# Thermal bias in rate-of-rise flow verification

## Statement

A rate-of-rise measurement infers the molar flow delivered by a flow controller from the pressure ramp $P(t)$ that the flow produces in a closed volume $V$. With the wall temperature $T_w$ used as the gas temperature in the ideal-gas law, the apparent flow and its ratio to the true molar flow $q$ are

$$
q_{\mathrm{app}}=\frac{V}{RT_w}\frac{dP}{dt},\qquad B=\frac{q_{\mathrm{app}}}{q}, \tag{1}
$$

where $R$ is the molar gas constant. The difference $B-1$ is called the bias. A positive bias means that the measurement overstates the flow.

Let the volume hold $n_0$ moles of ideal gas at $T_w$ when a constant flow of gas at $T_w$ starts at $t=0$. The gas has molar heat capacities $c_v$ and $c_p$, with ratio $\gamma=c_p/c_v$, and it exchanges heat with a wall of area $A$ through a heat-transfer coefficient $h$. Define the thermal time constant $\tau$, the fractional fill $x$, and the fractional fill per time constant $\varepsilon$:

$$
\tau=\frac{n_0c_v}{hA},\qquad x=\frac{qt}{n_0},\qquad \varepsilon=\frac{q\tau}{n_0}=\frac{qc_v}{hA}. \tag{2}
$$

**Small-fill law.** For $x\ll1$, the ratio $B$ is given by

$$
B_0(t)=1+(\gamma-1)\,e^{-t/\tau}. \tag{3}
$$

The apparent flow starts at $\gamma$ times the true flow, however small that flow is, and the excess decays on the time scale $\tau$.

**Error of the small-fill law.** At every $t\ge0$,

$$
0\le B-B_0\le(\gamma-1)\min(x,\,2\varepsilon). \tag{4}
$$

**Finite-fill law.** With no restriction on $x$ or $\varepsilon$,

$$
B=1+\frac{\gamma-1}{1+\varepsilon}\left[\varepsilon+(1+x)^{-(1+1/\varepsilon)}\right]. \tag{5}
$$

While the flow continues, the bias therefore falls toward a positive plateau, $(\gamma-1)\varepsilon/(1+\varepsilon)$, which Eq. (3) does not contain.

## Premises

The results hold under the following five premises.

1. **Vessel and flow.** The volume is rigid and has one inlet. There is no outflow, leak, adsorption, desorption or reaction. The molar flow $q>0$ is constant from $t=0$ onward.
2. **Gas.** The gas is ideal, $PV=nRT$, with constant $c_v$ and $c_p=c_v+R$. Its state in the vessel is described by one pressure $P$ and one temperature $T$, and its energy is its internal energy $nc_vT$. The incoming gas is the same species as the gas already present.
3. **Inlet.** The incoming gas has stagnation temperature $T_w$. Its enthalpy and kinetic energy per mole thus add up to $c_pT_w$.
4. **Wall.** The wall stays at $T_w$ and takes heat from the gas at the rate $\dot Q=hA(T-T_w)$, with $hA$ positive and constant.
5. **Initial state and reading.** At $t=0$ the gas is at $T_w$ and at a pressure $P_0>0$, so that $n_0=P_0V/(RT_w)$. The pressure reading follows $P(t)$ without lag, and $V$ and $T_w$ are known.

Heat is counted positive from gas to wall. Premise 2 gives the identity $R/c_v=\gamma-1$, which is used repeatedly below.

## Proof

### Step 1. Balances of amount and energy

By premise 1, the amount of gas in the vessel grows linearly:

$$
n(t)=n_0+qt=n_0(1+x). \tag{6}
$$

In a time $dt$, an amount $q\,dt$ crosses the inlet. It brings its internal and kinetic energy, and the gas behind it does work in pushing it into the vessel. This flow work per mole is the pressure times the molar volume at the inlet, which is the term that turns internal energy into enthalpy. By premise 3, the total energy delivered is $c_pT_w\,q\,dt$. The rigid wall does no work and removes the heat $\dot Q\,dt$. The first law for an open system is then

$$
\frac{d}{dt}\left(nc_vT\right)=qc_pT_w-hA\,(T-T_w). \tag{7}
$$

The choice of energy zero does not affect this equation. Adding a constant $u_0$ to the molar internal energy adds the same constant to the molar enthalpy, and the term $qu_0$ then appears on both sides and cancels.

### Step 2. Equation for the gas temperature

By the product rule and Eq. (6), the left side of Eq. (7) is $nc_v\,dT/dt+qc_vT$. Move $qc_vT$ to the right side and use

$$
c_pT_w-c_vT=RT_w-c_v(T-T_w).
$$

The result is

$$
nc_v\frac{dT}{dt}=qRT_w-(hA+qc_v)(T-T_w). \tag{8}
$$

The source $qRT_w$ is the flow-work power: the energy brought in per unit time beyond the internal energy that the admitted gas would have at $T_w$. The two loss terms are the heat passed to the wall and the power needed to warm the newly admitted gas from $T_w$ to $T$.

Introduce the fractional temperature rise

$$
\theta=\frac{T-T_w}{T_w}.
$$

From Eqs. (2) and (6), $n\,d/dt=q(1+x)\,d/dx$ and $hA/(qc_v)=1/\varepsilon$. Division of Eq. (8) by $qc_vT_w$ therefore gives

$$
(1+x)\frac{d\theta}{dx}=(\gamma-1)-\left(1+\frac1\varepsilon\right)\theta,\qquad \theta(0)=0, \tag{9}
$$

where the initial value comes from premise 5.

### Step 3. Apparent flow in terms of the temperature

The ideal-gas law makes the internal energy proportional to the pressure: $nc_vT=c_vPV/R$. At fixed volume, Eq. (7) is thus an equation for the pressure slope,

$$
\frac{c_vV}{R}\frac{dP}{dt}=qc_pT_w-hAT_w\,\theta .
$$

Divide by $qc_vT_w$. By Eq. (1) the left side becomes $B$, so that

$$
B=\gamma-\frac{\theta}{\varepsilon}. \tag{10}
$$

At $t=0$, where $\theta=0$, this gives $B=\gamma$, whatever the values of $q$ and $hA$.

Now let $f$ be the fraction of the flow-work power that the wall is not removing:

$$
f=1-\frac{\dot Q}{qRT_w}=1-\frac{\theta}{(\gamma-1)\,\varepsilon}.
$$

The second form follows from $\dot Q=hAT_w\theta$ and $qR/(hA)=(\gamma-1)\varepsilon$. Substituting $\theta/\varepsilon=(\gamma-1)(1-f)$ in Eq. (10) gives

$$
B=1+(\gamma-1)f. \tag{11}
$$

The bias vanishes when, and only when, the wall removes the whole flow-work power.

### Step 4. Solution for a finite fill

Equation (9) is linear and of first order. Write $m=1+1/\varepsilon$ and multiply the equation by $(1+x)^{m-1}$. The terms in $\theta$ combine into one derivative:

$$
\frac{d}{dx}\left[(1+x)^m\,\theta\right]=(\gamma-1)(1+x)^{m-1}.
$$

Integration from $0$ to $x$, with $\theta(0)=0$, gives

$$
(1+x)^m\,\theta=\frac{\gamma-1}{m}\left[(1+x)^m-1\right].
$$

Hence

$$
\theta=\theta_\infty\left[1-(1+x)^{-m}\right],\qquad
\theta_\infty=\frac{(\gamma-1)\,\varepsilon}{1+\varepsilon}=\frac{qR}{hA+qc_v}. \tag{12}
$$

The temperature rises monotonically toward $T_w(1+\theta_\infty)$. Measure time in units of $\tau$ by $s=t/\tau$, so that $x=\varepsilon s$. Inserting Eq. (12) in the definition of $f$ yields

$$
f(s)=1-\frac{1-(1+\varepsilon s)^{-m}}{1+\varepsilon}
=\frac{\varepsilon+(1+\varepsilon s)^{-m}}{1+\varepsilon}. \tag{13}
$$

Equations (11) and (13) together prove Eq. (5).

Let a prime denote $d/ds$. Since $m\varepsilon=1+\varepsilon$, differentiation gives

$$
f'(s)=-(1+\varepsilon s)^{-(2+1/\varepsilon)}<0. \tag{14}
$$

Thus $f$ decreases from $1$ toward $\varepsilon/(1+\varepsilon)$, and $0<f\le1$ throughout. By Eq. (11), the bias decreases from $\gamma-1$ toward $\theta_\infty$. The plateau of the bias equals the limiting fractional temperature rise.

### Step 5. The small-fill limit

Put $\theta=(\gamma-1)\varepsilon(1-f)$ and $x=\varepsilon s$ in Eq. (9), and divide by $\gamma-1$. This gives $-(1+\varepsilon s)f'=1-(1+\varepsilon)(1-f)$, which rearranges to

$$
f'+f=S(s),\qquad S(s)=\varepsilon\,(1-f)-\varepsilon s f',\qquad f(0)=1. \tag{15}
$$

The first term of $S$ comes from warming the admitted gas, and the second from the growth of the heat capacity $nc_v$. Because $0\le1-f<1$ and $|f'|\le1$, both vanish as $\varepsilon\to0$ at fixed $s$, the limit in which the fill $x=\varepsilon s$ goes to zero. Without $S$, Eq. (15) reads $f'+f=0$ and has the solution $f=e^{-s}$.

The same limit follows directly from Eq. (13), because

$$
\lim_{\varepsilon\to0}\left(1+\frac1\varepsilon\right)\ln(1+\varepsilon s)=s .
$$

Inserting $f=e^{-t/\tau}$ in Eq. (11) gives Eq. (3). In terms of the initial pressure, the time constant is

$$
\tau=\frac{P_0V}{(\gamma-1)\,hA\,T_w}. \tag{16}
$$

At fixed $hA$ it is proportional to $P_0V$ and independent of the flow.

### Step 6. Bound on the error

Let $D=f-e^{-s}$, so that $B-B_0=(\gamma-1)D$. By Eq. (15), $D'+D=S$ with $D(0)=0$. The integrating factor $e^s$ gives

$$
D(s)=\int_0^s e^{-(s-u)}\,S(u)\,du. \tag{17}
$$

Since $f\le1$ and $f'<0$, both terms of $S$ are non-negative. Hence $D\ge0$, which is the lower bound in Eq. (4).

For the first upper bound, write the source as a derivative:

$$
S=\varepsilon\,\frac{d}{ds}\left[s\,(1-f)\right].
$$

The exponential in Eq. (17) does not exceed $1$ and $S$ is non-negative, so

$$
D\le\int_0^sS(u)\,du=\varepsilon s\,(1-f)\le x .
$$

For the second upper bound, use Bernoulli's inequality, $(1+y)^r\ge1+ry$ for $y\ge0$ and $r\ge1$. It gives

$$
(1+\varepsilon s)^{2+1/\varepsilon}\ge1+(1+2\varepsilon)s>s .
$$

By Eq. (14), therefore, $-sf'<1$. Together with $1-f<1$, this shows that $S<2\varepsilon$, and Eq. (17) yields

$$
D\le2\varepsilon\,(1-e^{-s})\le2\varepsilon .
$$

The two upper bounds complete the proof of Eq. (4). Since $B>1$, the right side of Eq. (4) also bounds the relative error of $B_0$ as a value of $B$. The relative error of the bias itself behaves differently. The exponential term of Eq. (3) drops below $\theta_\infty$ at

$$
t_\times=\tau\ln\left(1+\frac1\varepsilon\right), \tag{18}
$$

and goes on to zero, whereas $B-1$ stays above $\theta_\infty$.

## Consequences

### Temperature level and temperature slope

The ideal-gas law can be written $PV/(RT_w)=n(1+\theta)$. Differentiate it, divide by $q$, and use Eq. (12) with $m\theta_\infty=\gamma-1$:

$$
B=1+\theta+\frac nq\frac{d\theta}{dt}=1+\theta+(\gamma-1)(1+x)^{-m}. \tag{19}
$$

The term $\theta$ is less than $(\gamma-1)\varepsilon$. The last term, which comes from the rate of warming, starts at $\gamma-1$. A small temperature rise is therefore compatible with a large initial bias.

If the instantaneous gas temperature replaces $T_w$ in Eq. (1), the ratio becomes $B/(1+\theta)$. By Eq. (19), this tends to $1$ at long times but still equals $\gamma$ at $t=0$. The replacement removes the plateau and leaves the initial bias unchanged.

### Slope taken over a finite window

Let the slope be taken from two pressure readings, at $t_1$ and $t_2>t_1$. The resulting ratio $\bar B$ is the time average of $B$ over the window. With subscripts marking values at the two times, $PV/(RT_w)=n(1+\theta)$ gives

$$
\bar B=\frac{V\,(P_2-P_1)}{RT_w\,q\,(t_2-t_1)}
=1+\frac{n_2\theta_2-n_1\theta_1}{q\,(t_2-t_1)}. \tag{20}
$$

The average of Eq. (3) over the same window is

$$
\bar B_0=1+(\gamma-1)\,\frac{\tau}{t_2-t_1}\left(e^{-t_1/\tau}-e^{-t_2/\tau}\right). \tag{21}
$$

Averaging Eq. (4) shows that $\bar B-\bar B_0$ lies between $0$ and $(\gamma-1)\min(x_2,2\varepsilon)$. For a window with $t_1=0$ and $t_2\gg\tau$, the bias in Eq. (21) approaches $(\gamma-1)\tau/t_2$. Lengthening such a window reduces this bias in inverse proportion to its length. Delaying a window of fixed length multiplies it by $e^{-t_1/\tau}$.

### Waiting time for a given tolerance

Let $\delta$ be the permitted bias, with $0<\delta<\gamma-1$. Equation (5) can be written

$$
B-1=\theta_\infty+(\gamma-1-\theta_\infty)(1+x)^{-m}.
$$

The bias decreases monotonically toward $\theta_\infty$, so it reaches $\delta$ in a finite time if and only if $\theta_\infty<\delta$. By Eq. (12), this is a limit on the flow:

$$
q<q_{\max}=\frac{hA\,\delta}{R-c_v\delta}. \tag{22}
$$

When it is met, set $B-1=\delta$, solve for $x$, and use $t=\tau x/\varepsilon$:

$$
t_\delta=\frac{\tau}{\varepsilon}\left[\left(\frac{\gamma-1-\theta_\infty}{\delta-\theta_\infty}\right)^{\varepsilon/(1+\varepsilon)}-1\right]. \tag{23}
$$

The small-fill law gives instead $\tau\ln[(\gamma-1)/\delta]$. Because $B\ge B_0$, that value is a lower bound on $t_\delta$.

### Reading after the flow has stopped

Let the inlet close at time $t_f$, when the amount, fill and fractional temperature rise are $n_f$, $x_f$ and $\theta_f$. With no inflow, Eq. (8) becomes $n_fc_v\,d\theta/dt=-hA\theta$. The temperature rise then decays exponentially, with time constant $\tau_f=n_fc_v/(hA)=\tau(1+x_f)$. The ratio of apparent to true admitted amount at a later time $t$ is

$$
\frac{V\,[P(t)-P_0]}{RT_w\,q\,t_f}=1+\frac{n_f\theta_f}{q\,t_f}\,e^{-(t-t_f)/\tau_f}. \tag{24}
$$

This ratio tends to $1$ for any flow, so a reading taken after closure has no plateau.

## Numerical illustration

A nitrogen controller is checked in a chamber of 10 litres, starting at 10 Torr with the wall at 300 K. Its true flow is 20 sccm, where 1 sccm is one cubic centimetre per minute of ideal gas at 273.15 K and 1 atm. The permitted bias is 0.5 %.

Nitrogen is represented by a model ideal gas with an assumed $c_v/R$ of 2.5, so that $\gamma$ is 1.4. The wall has an assumed area of 0.25 m² and an assumed heat-transfer coefficient of 0.5 W/(m² K). The results that follow belong to this model.

The initial amount is 0.00534 mol and the molar flow is 1.49 × 10⁻⁵ mol/s. At constant temperature the pressure would rise at $qRT_w/V$, which is 0.0278 Torr/s. Equation (2) gives a time constant $\tau$ of 0.889 s and a fill per time constant $\varepsilon$ of 0.00247.

The flow-work power is 0.0371 W. By Eq. (12), it warms the gas toward a limit 0.296 K above the wall, and the plateau of the bias is 0.0987 %. The table gives the temperature rise from Eq. (12), the bias from Eqs. (5) and (3), and the upper bound from Eq. (4).

| $t$ (s) | Fill $x$ (%) | $T-T_w$ (K) | $B-1$ (%) | $B_0-1$ (%) | $B-B_0$ (%) | Bound (%) |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 40 | 40 | 0 | 0 |
| 0.5 | 0.139 | 0.128 | 22.81 | 22.79 | 0.020 | 0.0556 |
| 1 | 0.278 | 0.200 | 13.04 | 12.98 | 0.051 | 0.111 |
| 2 | 0.556 | 0.265 | 4.31 | 4.22 | 0.091 | 0.198 |
| 5 | 1.39 | 0.295 | 0.246 | 0.144 | 0.102 | 0.198 |
| 10 | 2.78 | 0.296 | 0.0993 | 5.2 × 10⁻⁴ | 0.0987 | 0.198 |

The difference $B-B_0$ respects the bound in every row. By Eq. (18), the exponential term falls below the plateau at 5.34 s, and in the last row the plateau makes up more than nine tenths of the bias.

The bias from the finite-fill law, Eq. (5), is compared with that from the small-fill law, Eq. (3), on a logarithmic scale for the flow of 20 sccm, with $\tau$ = 0.889 s and $\varepsilon$ = 0.00247. Both start at 40 % and fall almost together through the first few time constants. They separate visibly near the permitted bias of 0.5 %, and beyond $t_\times$ the finite-fill bias levels off at the plateau of 0.0987 % while the small-fill bias continues to fall exponentially.

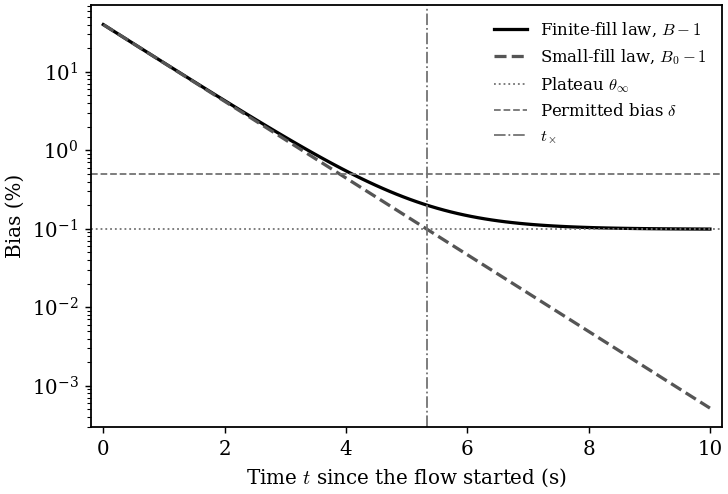

Equation (22) limits the flow to 102 sccm for the chosen tolerance, and the controller's flow is below this limit. Equation (23) then gives a waiting time of 4.10 s, compared with the small-fill lower bound of 3.89 s.

A two-point slope from $t=0$ to 10 s has a bias of 3.65 % by Eq. (20), which exceeds the tolerance; the small-fill form, Eq. (21), gives 3.56 %. Starting the window at 5 s and ending it at the same time as before lowers the bias from Eq. (20) to 0.125 %, within the tolerance. If the inlet is instead closed at 10 s and the pressure is read 5 s later, Eq. (24) gives a bias of 0.0153 %, below the plateau that limits a slope taken while the gas flows.